## Appendix: Power-law reset resistance in a four-level gap model

### General statement

During reset, a gap of width $g$ opens between a filament tip and an electrode. At constant voltage and temperature, assume that the gap and the read resistance $R$ obey

$$\frac{dg}{dt}=u\,e^{-g/l},\qquad R=R_i\,e^{(g-g_i)/g_T},\tag{1}$$

with $g(0)=g_i$ and positive constants $u$ (speed), $l$ (slowing length) and $g_T$ (tunnelling length). Then $d(e^{g/l})/dt=u/l$, so $g=g_i+l\ln(1+t/t_0)$ and

$$R(t)=R_i\left(1+\frac{t}{t_0}\right)^{\beta},\qquad \beta=\frac{l}{g_T},\qquad t_0=\frac{l}{u}\,e^{g_i/l}.\tag{2}$$

The growth is self-limiting in that its speed, $l/(t+t_0)$, falls with time; the gap itself is unbounded.

### Four-level model

Let the tip have three removable sites of length $a$, emptied in order and not refilled. The four levels $n=0,1,2,3$ have

$$g_n=g_i+na,\qquad R_n=R_i\,e^{na/g_T}.$$

Define the rate of the random step $n\to n+1$ as the speed in Eq. (1) at the midpoint of the step, divided by $a$:

$$k_n=\frac{u}{a}\,e^{-(g_n+a/2)/l}=k_0\,q^{-n},\qquad q=e^{a/l}.$$

The mean dwell time is $1/k_n$. Starting from level 0, the mean arrival time at level $n$ is a geometric sum:

$$t_n=\sum_{j=0}^{n-1}\frac{1}{k_j}=t_*\,(q^n-1),\qquad t_*=\frac{1}{k_0(q-1)},\qquad n=1,2,3.\tag{3}$$

Hence $q^n=1+t_n/t_*$. Since $R_n/R_i=(q^n)^{\beta}$,

$$R_n=R_i\left(1+\frac{t_n}{t_*}\right)^{\beta}\tag{4}$$

for any step length. Equation (4) ties each level to its mean arrival time. It differs from the ensemble average of $R$ at fixed time, which cannot exceed $R_3$.

With $R_i$ known, the first two steps fix both parameters of the power law:

$$t_*=\frac{t_1^2}{t_2-2t_1},\qquad \beta=\frac{\ln(R_1/R_i)}{\ln(t_2/t_1-1)}.$$

The third arrival time is then a prediction, $t_3=t_2^2/t_1-t_2+t_1$. 

### Comparison

Equations (2) and (4) have the same exponent. Inserting $k_0$ and $q$ into Eq. (3) relates their time scales:

$$\frac{t_*}{t_0}=\frac{x}{\sinh x},\qquad x=\frac{a}{2l}.\tag{5}$$

This ratio is below 1 and tends to 1 as $a\to0$. The continuous gap reaches $g_n$ at $T_n=t_0(q^n-1)$, so $t_n/T_n$ equals the same ratio for each step. Replacing $u$ by $ux/\sinh x$ in the rates makes $t_*=t_0$ and puts all four levels on the curve of Eq. (2).

### Numbers

Take a model Al₂O₃ cell with $g_T$ = 0.1 nm. The remaining parameters are assumed, so the results are the model's: $l$ = 0.15 nm, $a$ = 0.25 nm, $g_i$ = 0.5 nm and $u$ = 1 m/s. They give $\beta$ = 1.5, $q$ = 5.29, $t_0$ = 4.20 ns and $t_*$ = 3.75 ns.

| $n$ | $g_n$ (nm) | $t_n$ (ns) | $T_n$ (ns) | $R_n/R_i$ | $(1+t_n/t_*)^{\beta}$ |
|---|---|---|---|---|---|
| 1 | 0.75 | 16.1 | 18.1 | 12.18 | 12.18 |
| 2 | 1.00 | 101 | 114 | 148.4 | 148.4 |
| 3 | 1.25 | 554 | 620 | 1808 | 1808 |

The last two columns agree, as Eq. (4) requires, and each mean arrival time is 0.893 times its continuum value. Each step multiplies the resistance by $e^{a/g_T}$, and successive mean dwell times grow by $e^{a/l}$. The exponent $l/g_T$ is the ratio of the logarithms of these two factors, from which the step length cancels.

The plot below shows $R/R_i$ against time on logarithmic axes for these parameters, with the four levels drawn as a staircase that steps at the mean arrival times $t_n$. The points $(t_n, R_n/R_i)$ lie on the power law of Eq. (4), which is the continuum curve of Eq. (2) with all times multiplied by 0.893. Both curves approach the slope $\beta$ = 1.5 for $t\gg t_0$ and keep rising, whereas the staircase ends at $R_3$.

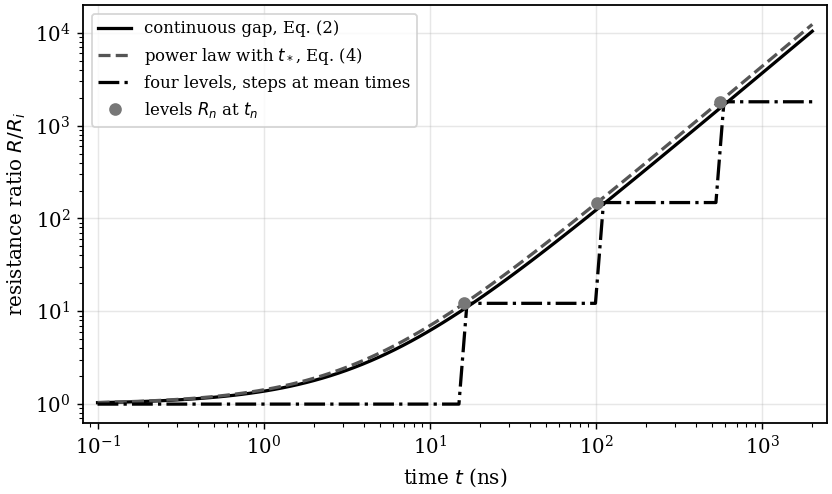

